# Steady etch rate through the trihydride chain

## Problem

Atomic hydrogen etches a model Si(100) surface at 300 K. Each surface silicon atom is one site, and it passes through the chain

$$\mathrm{SiH}\;\underset{b_2}{\overset{f_1}{\rightleftharpoons}}\;\mathrm{SiH_2}\;\underset{b_3}{\overset{f_2}{\rightleftharpoons}}\;\mathrm{SiH_3}\;\xrightarrow{f_3}\;\mathrm{SiH_4(gas)}.$$

All rates are first order, in events per second for a site in the starting state. Sites are independent. When SiH₄ leaves, the silicon atom beneath takes over the site and counts at once as a fresh SiH site.

The forward steps are driven by arriving H atoms: $f_i=s_iJ/N$, where $J$ is the H flux, $N$ the site density and $s_i$ the reaction probability per arrival at a site that holds $i$ hydrogen atoms. The reverse rates $b_2$ and $b_3$ do not depend on the flux. The H gas is ideal, with a Maxwell velocity distribution at the surface temperature.

| Quantity | Value | Status |
|---|---|---|
| temperature $T$ | 300 K | given |
| partial pressure of H, $p$ | 10⁻⁴ Pa | given |
| mass of H, $m$ | 1.008 amu | given |
| site density $N$ | 7 × 10¹⁴ cm⁻² | assumed |
| probability $s_1$ | 0.2 | assumed |
| probability $s_2$ | 0.01 | assumed |
| probability $s_3$ | 0.05 | assumed |
| dihydride decay $b_2$ | 0.001 s⁻¹ | assumed |
| trihydride decay $b_3$ | 0.05 s⁻¹ | assumed |

Find, for the steady state:

1. the etch rate $R$ per site and the flux of SiH₄ from the surface;
2. the fractions $\theta_1,\theta_2,\theta_3$ of sites in the states SiH, SiH₂, SiH₃;
3. the relative error in $R$ if dihydride decay is left out;
4. the local reaction order $n=d\ln R/d\ln p$ at fixed $T$, $s_i$, $b_2$ and $b_3$.

## Solution

### Result

$$\boxed{R=\frac{f_1f_2f_3}{D}},\qquad D=f_1f_2+f_1(b_3+f_3)+f_2f_3+b_2(b_3+f_3)$$

For the model data:

1. $R$ = 0.0126 s⁻¹, and the SiH₄ flux is 8.83 × 10¹² cm⁻² s⁻¹.
2. $\theta_1$ = 0.0311, $\theta_2$ = 0.852, $\theta_3$ = 0.117.
3. Leaving out $b_2$ raises $R$ by 0.20 %.
4. $n$ = 1.27.

### Proof of the rate formula

The fractions obey

$$\dot\theta_1=-f_1\theta_1+b_2\theta_2+f_3\theta_3,$$

$$\dot\theta_3=f_2\theta_2-(b_3+f_3)\theta_3,$$

$$\theta_1+\theta_2+\theta_3=1.$$

The term $f_3\theta_3$ in the first line is the supply of fresh SiH sites. In the steady state the second line gives

$$\theta_2=\frac{b_3+f_3}{f_2}\,\theta_3.$$

Put into the first line, this gives

$$\theta_1=\frac{b_2\theta_2+f_3\theta_3}{f_1}=\frac{b_2(b_3+f_3)+f_2f_3}{f_1f_2}\,\theta_3.$$

The sum of the three fractions is then $\theta_3D/(f_1f_2)$. Setting it to 1 yields

$$\theta_1=\frac{f_2f_3+b_2(b_3+f_3)}{D},\qquad \theta_2=\frac{f_1(b_3+f_3)}{D},\qquad \theta_3=\frac{f_1f_2}{D}.$$

Each SiH₄ molecule leaves from an SiH₃ site, so $R=f_3\theta_3$, which is the stated formula. Its numerator has the unit s⁻³ and $D$ has the unit s⁻², so $R$ is in s⁻¹.

### Forward rates

An ideal gas has the number density $p/(k_BT)$. The Maxwell distribution gives a one-sided flux of this density times $\sqrt{k_BT/(2\pi m)}$, hence

$$J=\frac{p}{\sqrt{2\pi mk_BT}}.$$

The data give $J$ = 1.52 × 10¹⁵ cm⁻² s⁻¹. Division by $N$ gives 2.16 arrivals per site and second. Therefore

- $f_1$ = 0.2 × 2.16 s⁻¹ = 0.433 s⁻¹,
- $f_2$ = 0.01 × 2.16 s⁻¹ = 0.0216 s⁻¹,
- $f_3$ = 0.05 × 2.16 s⁻¹ = 0.108 s⁻¹.

Dihydride decay is slow in the sense that $b_2$ is less than a tenth of $f_2$.

### Etch rate and fractions

With $b_3+f_3$ = 0.158 s⁻¹, the terms of the denominator are:

| Term | Value in s⁻² |
|---|---|
| $f_1f_2$ | 0.00937 |
| $f_1(b_3+f_3)$ | 0.0685 |
| $f_2f_3$ | 0.00234 |
| $b_2(b_3+f_3)$ | 1.58 × 10⁻⁴ |
| $D$ | 0.0804 |

The numerator is 0.00101 s⁻³. Division by $D$ gives $R$ = 0.0126 s⁻¹, and multiplication by $N$ gives the SiH₄ flux in cm⁻² s⁻¹ stated above.

The second term divided by $D$ is $\theta_2$, the first divided by $D$ is $\theta_3$, and the last two terms together give $\theta_1$. The dihydride is the most occupied state.

### Effect of dihydride decay

Without $b_2$ the denominator is $D_0=D-b_2(b_3+f_3)$. The rate then rises by the fraction

$$\frac{D}{D_0}-1=\frac{b_2(b_3+f_3)}{D_0},$$

which is 0.20 %.

The reciprocal rate shows where this small change comes from:

$$\frac1R=\frac1{f_1}+\frac1{f_3}+\frac{b_3+f_3}{f_2f_3}+\frac{\nu_2}{f_1},\qquad \nu_2=\frac{b_2\theta_2}{R}=\frac{b_2(b_3+f_3)}{f_2f_3}.$$

Here $\nu_2$ is the mean number of dihydride decays per removed silicon atom, 0.0675 in this model. Each decay costs the mean time $1/f_1$ = 2.31 s for the return to SiH₂. The mean time per removal, $1/R$, is 79.3 s.

### Reaction order

Every $f_i$ is proportional to $p$, so the numerator of $R$ scales as $p^3$. Sorted by powers of $p$, the denominator is $D=A+B+C$ with

$$A=f_1f_2+f_1f_3+f_2f_3,\qquad B=f_1b_3+b_2f_3,\qquad C=b_2b_3,$$

which scale as $p^2$, $p^1$ and $p^0$. Logarithmic differentiation gives

$$n=3-\frac{2A+B}{D}=1+\frac{f_1b_3+b_2f_3+2b_2b_3}{D}.$$

The value is $n$ = 1.27. The excess over 1 comes from the reverse steps, since it vanishes when $b_2=b_3=0$.

Pressure $p$ is varied in the plot of $n$, with $T$ = 300 K, the $s_i$, $N$ and $b_3$ held at the model values, and with $b_2$ either at its model value or set to zero. With dihydride decay the order falls from near 3 at low pressure to near 1 at high pressure, whereas without it the order starts near 2. At the model pressure the two curves almost coincide, so the excess over 1 there comes almost entirely from trihydride decay.

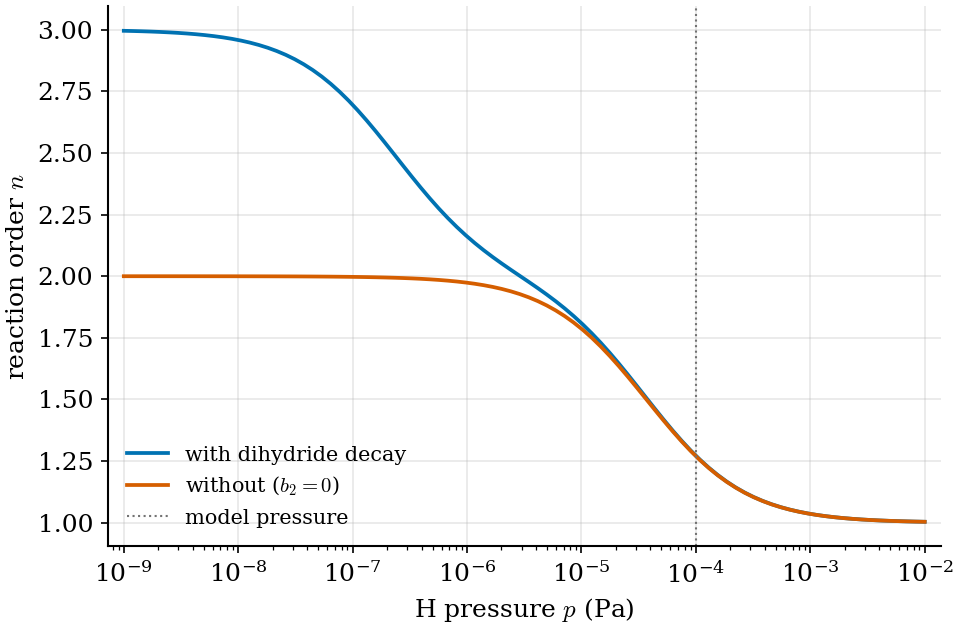

